# Radial correlation in a two-electron donor

A neutral shallow donor that takes up a second electron becomes D⁻. With one isotropic band, static screening and a point charge, it is the hydride ion in scaled units, with energies in effective rydbergs (Ry*). The second electron is bound if the total energy lies below that of a neutral donor plus a free electron at rest. Let $\phi_a\propto e^{-ar}$ and $\phi_b\propto e^{-br}$ be normalized orbitals. The figure follows the variational energy as their exponents separate, with the mean exponent reoptimized at every point of each curve.

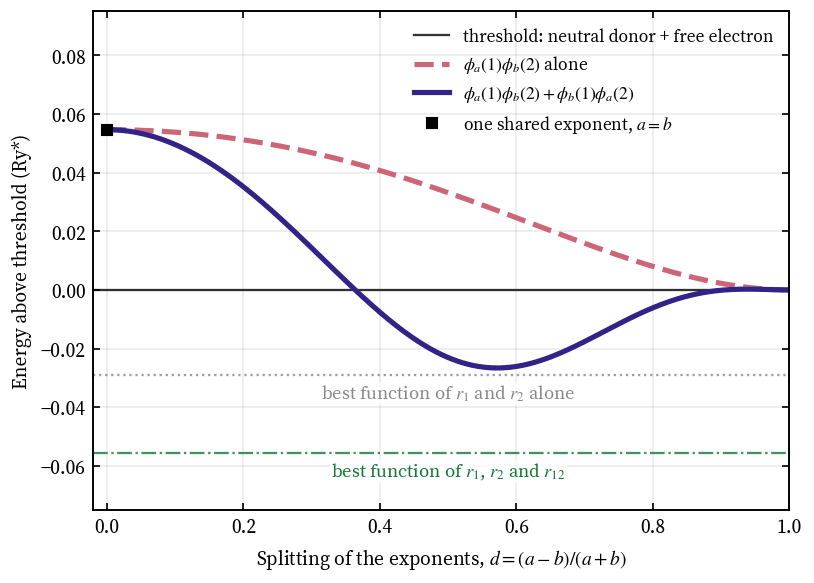

**The square: one orbital for both.** With $a=b$, each electron has the same distribution wherever the other happens to be. The energy lies above threshold. Since it is an upper bound, this leaves binding undecided. Freeing the shape of the shared orbital lowers the energy only to about $+0.024$ Ry*, the restricted Hartree–Fock limit, so a better orbital alone does not cure the problem.

**The dashed curve: different sizes.** Now electron 1 is assigned to $\phi_a$ and electron 2 to $\phi_b$. The energy falls, but approaches the threshold only from above. This product is not an admissible singlet; its use is to show what separate sizes achieve without exchange symmetry.

**The solid curve: different sizes, unassigned.** Adding the exchanged term restores the symmetry. Compare how far the two curves have dropped from the square at $d=0.2$. Expansion about $d=0$ gives initial drops of $\tfrac{33}{64}d^2$ and $\tfrac{11}{128}d^2$ Ry*, a ratio of exactly six.

The reason lies in the content of the product. It is a sum of a symmetric and an antisymmetric spatial function, which the Hamiltonian does not couple. The antisymmetric part has weight

$$
w=\frac{1-S^2}{2},\qquad S=\langle\phi_a|\phi_b\rangle=(1-d^2)^{3/2}.
$$

Near the square, $w\simeq\tfrac32d^2$: the admixture costs energy at the same order in $d$ at which splitting gains it. Symmetrization removes that cost. At the minimum of the solid curve, $w$ is already about one third. Towards $d=1$ it rises to one half, yet the curves close up, because the symmetric and antisymmetric states become degenerate when one electron is far away.

What remains after symmetrization can be written with $g=\phi_a+\phi_b$ and $u=\phi_a-\phi_b$:

$$
\phi_a(1)\phi_b(2)+\phi_b(1)\phi_a(2)=\tfrac12\,[\,g(1)g(2)-u(1)u(2)\,].
$$

The function $u$ changes sign at one radius. The second term therefore reduces the amplitude when both electrons are inside or both outside that radius, and increases it when they are on opposite sides. This is **radial correlation**: if one electron is close in, the other is more likely to be far out, with neither permanently assigned to either role. Read $d$ at the minimum and form $a/b=(1+d)/(1-d)$; the outer orbital is between three and four times as extended as the inner one.

**The dotted line: the radial limit.** This is the lowest energy attainable with any function of the two distances $r_1$ and $r_2$ from the donor. The small gap beneath the solid minimum shows that two exponentials already capture more than nine tenths of the binding available from radial functions.

**The dash-dotted line: the angle.** Admitting the interelectronic distance $r_{12}$ lets the electrons also avoid each other in direction. Measured from the Hartree–Fock limit, radial correlation lowers the energy by about $0.024+0.029=0.053$ Ry*, and the angular part adds roughly half as much again. Measured from the threshold, however, the step between the two lower lines nearly doubles the binding. Much of the radial gain is spent on reaching the threshold; the angular gain, coming after it, counts entirely as binding.